\section{Rate-window condition for photoinduced current transients}

\subsection{Signal and conventions}

A photoinduced current transient is recorded after a light pulse has filled the traps of a high-resistivity sample. The setting is neutron-irradiated high-resistivity silicon, represented here by a model with one electron trap. Write $e_n$ for its thermal emission rate, $N$ for the density of trapped electrons at the end of the pulse ($t=0$), $n$ for the density of free electrons and $\tau$ for their lifetime. Retrapping is left out of the model, so that
\begin{equation}
\frac{dn}{dt}=e_nN\exp(-e_nt)-\frac{n}{\tau}.
\end{equation}
With $n(0)=n_0$ and $e_n\tau\neq1$ the solution is
\begin{equation}
n(t)=\frac{e_n\tau N}{1-e_n\tau}\left[\exp(-e_nt)-\exp(-t/\tau)\right]+n_0\exp(-t/\tau).
\end{equation}
Two premises reduce this expression: $e_n\tau\ll1$, and gate times so long compared with $\tau$ that the terms in $\exp(-t/\tau)$ can be dropped. In a uniform field of magnitude $F$, over a cross-section $A$, with electron mobility $\mu$ and elementary charge $q>0$, the magnitude of the emission current is then
\begin{equation}
i(t)=C\,e_n\exp(-e_nt),\qquad C=qAF\mu\tau N .
\end{equation}
Any other current is taken as constant in time at each temperature and cancels in a difference of two readings. The two-gate signal, with $0<t_1<t_2$, is
\begin{equation}
S(e_n)=i(t_1)-i(t_2)=C\,e_n\left[\exp(-e_nt_1)-\exp(-e_nt_2)\right].
\end{equation}
The gates stay fixed while the temperature $T$ is scanned. Mobility, lifetime, field and initial trap filling are taken as independent of $T$, so $C$ is a positive constant and $T$ enters through $e_n$ alone. If $e_n(T)$ is continuous and strictly increasing, a maximum of $S$ over $e_n$ is a maximum over $T$, provided that the scan reaches the rate concerned.

The result to be derived is this. $S$ has one maximum over $e_n>0$, at the rate $e^*$ that satisfies
\begin{equation}
(1-e^*t_1)\exp(-e^*t_1)=(1-e^*t_2)\exp(-e^*t_2),
\end{equation}
and $e^*t_1\to1$ when $t_2/t_1\to\infty$. Below, $r=t_2/t_1>1$ denotes the gate ratio.

\subsection{First derivation: the sign of the slope}

Differentiate the signal at fixed gates:
\begin{equation}
\frac{1}{C}\frac{dS}{de_n}=g(e_nt_1)-g(e_nt_2),\qquad g(x)=(1-x)\exp(-x).
\end{equation}
A stationary point therefore satisfies the stated condition. To show that there is one such point and that it is a maximum, use
\begin{equation}
g'(x)=(x-2)\exp(-x).
\end{equation}
The function $g$ falls for $0<x<2$ and rises for $x>2$. Three ranges of $e_n$ follow.

\begin{enumerate}
\item If $e_nt_2\le2$, both arguments lie on the falling branch. Since $e_nt_1<e_nt_2$, one has $g(e_nt_1)>g(e_nt_2)$, and $S$ rises.
\item If $e_nt_1\ge2$, both arguments lie on the rising branch. Then $g(e_nt_1)<g(e_nt_2)$, and $S$ falls.
\item If $2/t_2<e_n<2/t_1$, an increase of $e_n$ lowers $g(e_nt_1)$ and raises $g(e_nt_2)$. The slope of $S$ is thus strictly decreasing throughout this range.
\end{enumerate}

The slope is continuous, positive at the lower end of the third range and negative at its upper end. It vanishes once, passing from positive to negative. This zero is $e^*$, and it is the global maximum.

The limit follows from the location of the zero. Put $x_1=e^*t_1$ and $x_2=e^*t_2=rx_1$. The third range gives $x_1<2<x_2$. Hence $g(x_2)<0$, and the equality $g(x_1)=g(x_2)$ requires $x_1>1$. Consequently $x_2>r$. For $r>2$ the function $(x-1)\exp(-x)$ decreases beyond $x=r$, so that
\begin{equation}
0<x_1-1=\exp(x_1)\,(x_2-1)\exp(-x_2)<(r-1)\exp(2-r).
\end{equation}
The right-hand side tends to zero as $r\to\infty$, which proves $e^*t_1\to1$.

The single maximum of each curve moves down towards $e_nt_1=1$ as the gate ratio grows. Plotted is the scaled signal $St_1/C$ against $e_nt_1$ for $r=2$, 3 and 9, with $t_1$ and $C$ held fixed.

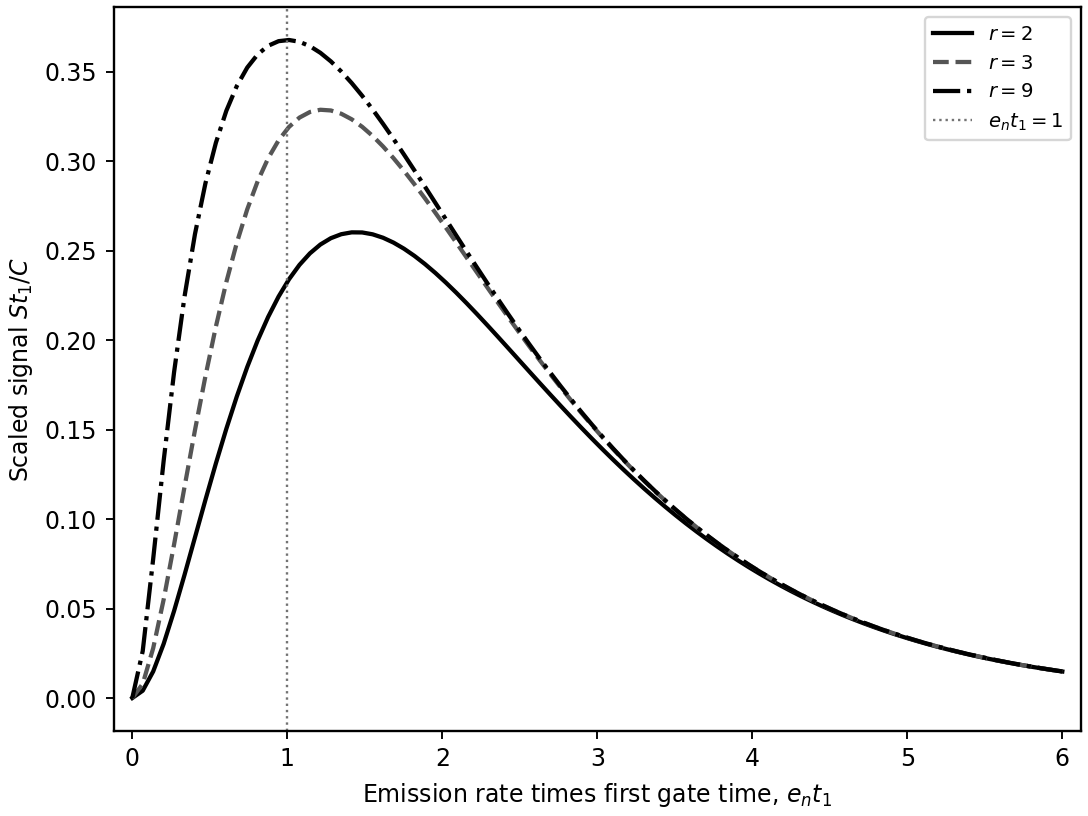

\subsection{Second derivation: a global inequality}

This route compares the signal at two finite rates and takes no derivative. Its tool is the inequality
\begin{equation}
\exp(y)\ge1+y\quad\text{for real }y,\ \text{with equality only at }y=0.
\end{equation}
Choose a reference rate $e_n$ and compare it with $\lambda e_n$, where $\lambda>0$. Let $x_1=e_nt_1$ and $u=e_n(t_2-t_1)$. Factoring $\exp(-e_nt_1)$ out of the signal gives
\begin{equation}
\frac{S(\lambda e_n)}{S(e_n)}=\lambda\exp[-(\lambda-1)x_1]\,
\frac{1-\exp(-\lambda u)}{1-\exp(-u)} .
\end{equation}
The inequality with $y=\lambda-1$ bounds the first factor: $\lambda\le\exp(\lambda-1)$. With $y=-(\lambda-1)u$ it bounds the last numerator:
\begin{align}
1-\exp(-\lambda u)&=1-\exp(-u)\exp[-(\lambda-1)u]\nonumber\\
&\le1-\exp(-u)+(\lambda-1)u\exp(-u).
\end{align}
Division by $1-\exp(-u)>0$, followed by a third use of the inequality, yields
\begin{equation}
\frac{1-\exp(-\lambda u)}{1-\exp(-u)}\le1+\frac{(\lambda-1)u}{\exp(u)-1}
\le\exp\left[\frac{(\lambda-1)u}{\exp(u)-1}\right].
\end{equation}
All factors are positive, so the bounds may be multiplied:
\begin{equation}
\frac{S(\lambda e_n)}{S(e_n)}\le
\exp\left\{(\lambda-1)\left[1-x_1+\frac{u}{\exp(u)-1}\right]\right\}.
\end{equation}
The inequality is strict for $\lambda\ne1$, because $\lambda<\exp(\lambda-1)$ there. If the reference rate makes the square bracket vanish,
\begin{equation}
x_1=1+\frac{u}{\exp(u)-1},
\end{equation}
then $S(\lambda e_n)<S(e_n)$ for every positive $\lambda\ne1$. Such a rate is the unique global maximum.

It remains to show that such a rate exists. With $u=(r-1)x_1$, consider the continuous function
\begin{equation}
h(x)=x-1-\frac{(r-1)x}{\exp[(r-1)x]-1}.
\end{equation}
At $x=1$ it is negative. At $x=2$ the fraction is below 1, since $\exp(y)-1>y$ for $y>0$, and $h$ is positive. The intermediate value theorem supplies a zero between 1 and 2. Two different zeros are impossible, since the signal at each would have to exceed the signal at the other.

To recover the stated form, multiply the bracket condition by $\exp(u)-1$ and collect terms:
\begin{equation}
(x_1-1)\exp(u)=x_1+u-1=x_2-1,\qquad x_2=x_1+u=e_nt_2 .
\end{equation}
Multiplication by $-\exp(-x_2)$ gives $(1-x_1)\exp(-x_1)=(1-x_2)\exp(-x_2)$. Each step can be reversed for $u>0$, so the two conditions are equivalent.

The limit is now direct. Since $x_1>1$, one has $u>r-1$. The series
\begin{equation}
\frac{\exp(u)-1}{u}=\sum_{m=0}^{\infty}\frac{u^m}{(m+1)!}
\end{equation}
increases with $u$, and its reciprocal decreases. Therefore
\begin{equation}
0<e^*t_1-1<\frac{r-1}{\exp(r-1)-1},
\end{equation}
and the upper bound tends to zero as $r\to\infty$.

\subsection{Numerical form and use in a temperature scan}

The product $x^*=e^*t_1$ depends on the gate ratio alone. The zero of $h$ gives the following values.

\begin{center}
\begin{tabular}{ccc}
\hline
$t_2/t_1$ & $e^*t_1$ & $e^*t_2$\\
\hline
2 & 1.446 & 2.891\\
3 & 1.230 & 3.690\\
5 & 1.062 & 5.308\\
9 & 1.003 & 9.024\\
\hline
\end{tabular}
\end{center}

For the model trap let
\begin{equation}
e_n(T)=KT^2\exp\left(-\frac{E_a}{k_BT}\right),\qquad
\frac{d\ln e_n}{dT}=\frac{2}{T}+\frac{E_a}{k_BT^2}>0,
\end{equation}
with an assumed activation energy $E_a$ of 0.42 eV, an assumed constant $K$ of 10⁷ s$^{-1}$\,K$^{-2}$ and an assumed lifetime $\tau$ of 0.001 ms. The gates are $t_1$ = 2 ms and $t_2$ = 10 ms. The condition gives $e^*$ = 531 s$^{-1}$, and the signal peaks at $T_m$ = 234.8 K. At the peak $e_n\tau$ = 5.3 × 10⁻⁴ and $t_1/\tau$ = 2000, in accord with the two premises on the lifetime.

Setting $e_n(T_m)=x^*/t_1$ and taking logarithms gives
\begin{equation}
\ln(KT_m^2t_1)=\frac{E_a}{k_BT_m}+\ln x^*.
\end{equation}
Take a second pair of gates $t_1',t_2'$ with the same ratio and a peak at $T_m'$. The term $\ln x^*$ cancels between the two pairs:
\begin{equation}
E_a=k_B\,\frac{\ln\left[T_m'^2t_1'/(T_m^2t_1)\right]}{1/T_m'-1/T_m}.
\end{equation}
For gates at 20 ms and 100 ms the model peak lies at 213.1 K, and the two peaks return the assumed activation energy. Replacing $x^*$ by 1 at this fixed ratio leaves $E_a$ unchanged but turns $K$ into $K/x^*$, which is 5.8 percent too low for these gates.

\subsection{What each route assumes}

Both routes rest on the same signal: one trap level with exponential emission, no retrapping, a short free-carrier lifetime, readings at two sharp times, and a prefactor $C$ independent of temperature. They differ in the mathematics applied to it.

The first route assumes that $S$ is differentiable in $e_n$. The stationary condition needs the slope alone; its uniqueness needs the single turning point of $g$. The route also shows how the constancy of $C$ enters. If instead $C\propto e_n^{\,p}$ along the scan, with constant $p$, differentiation gives
\begin{equation}
g(e_nt_1)-g(e_nt_2)+p\left[\exp(-e_nt_1)-\exp(-e_nt_2)\right]=0 .
\end{equation}
The bracket is positive, so the stated condition is recovered for $p=0$ and for no other $p$.

The second route assumes no differentiability in $e_n$. It needs the exponential form of the transient, which permits the factorisation, the inequality $\exp(y)\ge1+y$, and continuity for the existence of the zero. Constancy of $C$ enters when $C$ cancels from $S(\lambda e_n)/S(e_n)$. In return, the maximum is established as global without a study of the slope.